\section{Conductivity and double-layer capacitance from a charging transient}

\subsection{Data}

A platinum disk of radius $a=$ 5 $\mu$m lies flush in a planar insulating oxide layer. It faces acetonitrile that contains a tetrabutylammonium salt at 100 mol m$^{-3}$ and no redox couple. At $t=0$ the potential of the metal against a distant electrode is stepped by $\Delta E=$ 50 mV. Current is counted positive from metal to solution. The readings below, at times $t_j=jh$ with $h=$ 0.2 $\mu$s, were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{cc}
\hline
$j$ & $i_j$ / nA \\
\hline
1 & 614 \\
2 & 396 \\
3 & 263 \\
4 & 170 \\
5 & 113 \\
\hline
\end{tabular}
\end{center}

The readings have independent relative standard uncertainties $s=$ 1 \%, and the radius has $s_a=$ 2 \%, independent of the readings. The step and the times are taken as free of error. Sought are the conductivity $\kappa$ of the solution and the capacitance per area $c_d$ of the interface.

\subsection{Model}

The model assigns one potential drop to the whole interface and a constant total capacitance $C_d=\pi a^2c_d$, so that $c_d$ is an average over the disk. Faradaic current, stray capacitance and the resistance of the metal are set to zero, the distant electrode adds no impedance, and the step is instantaneous.

The solution next to the disk is then an equipotential, at $\varphi_0$ relative to the distant solution. The current density of an equipotential disk in an insulating plane is
\begin{equation}
j(r)=\frac{2\kappa\varphi_0}{\pi\sqrt{a^2-r^2}} .
\end{equation}
A current element $dI$ on the plane contributes $dI/(2\pi\kappa r)$ to the potential at distance $r$. Summed at the centre of the disk, these contributions give $\varphi_0$, which confirms the prefactor. Integration of $j$ over the disk gives the current $4\kappa a\varphi_0$, hence the uncompensated resistance
\begin{equation}
R_u=\frac{1}{4\kappa a}.
\end{equation}

Let $v$ be the change in interfacial potential, with $v(0)=0$. The relations $\Delta E=iR_u+v$ and $i=C_d\,dv/dt$ yield
\begin{equation}
i=i_0e^{-t/\tau},\qquad v=\Delta E\left(1-e^{-t/\tau}\right),
\end{equation}
with
\begin{equation}
i_0=\frac{\Delta E}{R_u}=4\kappa a\,\Delta E,\qquad
\tau=R_uC_d=\frac{\pi a c_d}{4\kappa}.
\end{equation}
At fixed $\kappa$ and $c_d$ the time constant is linear in $a$.

\subsection{Inversion}

With $y_j=\ln(i_j/1\,\mathrm{nA})$, $b=\ln(i_0/1\,\mathrm{nA})$ and $g=h/\tau$, the model reads $y_j=b-gj$. Equal relative errors in $i_j$ are, to first order, equal absolute errors in $y_j$, so unweighted least squares applies:
\begin{equation}
g=\frac{2(y_1-y_5)+(y_2-y_4)}{10},\qquad b=\bar y+3g ,
\end{equation}
where $\bar y$ is the mean of the five $y_j$. The data give $g=$ 0.423, so $\tau=$ 0.473 $\mu$s, and $i_0=$ 931 nA. The residual scatter, with three degrees of freedom, is 0.92 \%, below the stated $s$.

The five readings lie close to a falling straight line on a logarithmic current scale, and the line meets the axis $t=0$ at $i_0$. Plotted are the readings for the step of 50 mV at the disk of radius 5 $\mu$m, together with the least-squares exponential $i_0e^{-t/\tau}$ for $i_0=$ 931 nA and $\tau=$ 0.473 $\mu$s.

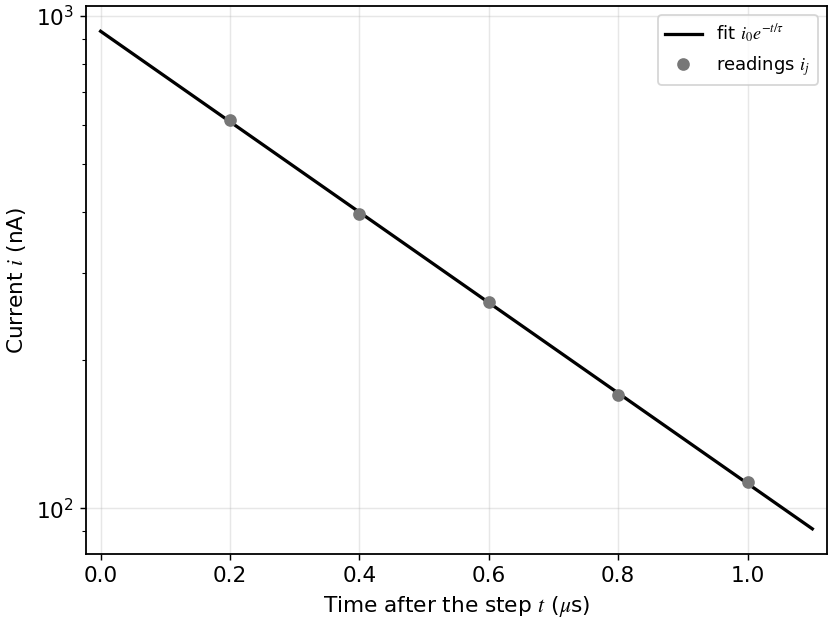

Solving the expressions for $i_0$ and $\tau$ gives
\begin{equation}
\kappa=\frac{i_0}{4a\,\Delta E},\qquad
c_d=\frac{i_0\tau}{\pi a^2\Delta E}.
\end{equation}
The resistance is $R_u=$ 53.7 k$\Omega$ and the total capacitance is $C_d=$ 8.81 pF.

\subsection{Propagation of errors}

The least-squares formulas give the variances and covariance
\begin{equation}
\mathrm{var}\,b=\tfrac{11}{10}s^2,\qquad
\mathrm{var}\,g=\tfrac{1}{10}s^2,\qquad
\mathrm{cov}(b,g)=\tfrac{3}{10}s^2 .
\end{equation}
To first order,
\begin{equation}
\frac{\delta\kappa}{\kappa}=\delta b-\frac{\delta a}{a},\qquad
\frac{\delta c_d}{c_d}=\delta b-\frac{\delta g}{g}-2\frac{\delta a}{a}.
\end{equation}
The relative variances are therefore
\begin{equation}
s_\kappa^2=\tfrac{11}{10}s^2+s_a^2,\qquad
s_c^2=s^2\left[\frac15+\frac{(3-1/g)^2}{10}\right]+4s_a^2 .
\end{equation}
The results, with standard uncertainties, are
\begin{itemize}
\item $\kappa=$ 0.931 $\pm$ 0.021 S m$^{-1}$;
\item $c_d=$ 0.112 $\pm$ 0.0045 F m$^{-2}$.
\end{itemize}
In both, the radius contributes more variance than the readings.

The errors of $\kappa$ and $c_d$ are correlated. In $\tau=\pi ac_d/(4\kappa)$ the terms in $\delta a$ and $\delta b$ cancel, which leaves
\begin{equation}
\frac{\delta\tau}{\tau}=-\frac{\delta g}{g},\qquad
s_\tau=\frac{s}{\sqrt{10}\,g}.
\end{equation}
This is 0.75 \%. Combining the uncertainties of $a$, $c_d$ and $\kappa$ as if they were independent would give 5.0 \%.

\subsection{Consequence for a Cottrell analysis}

The Cottrell analysis considered here assumes a constant interfacial potential after the step. Suppose that a redox couple is added without altering the charging response, and that a deviation $\delta_E$ from the final potential is tolerated. Since $\Delta E-v=\Delta E\,e^{-t/\tau}$, the analysis can start no earlier than
\begin{equation}
t_{\min}=\tau\ln\frac{\Delta E}{\delta_E}
=\frac{\pi ac_d}{4\kappa}\ln\frac{\Delta E}{\delta_E}.
\end{equation}
For an assumed tolerance of 1 mV, $t_{\min}=$ 1.85 $\pm$ 0.01 $\mu$s. At fixed $\kappa$, $c_d$, $\Delta E$ and $\delta_E$, halving the radius halves this bound.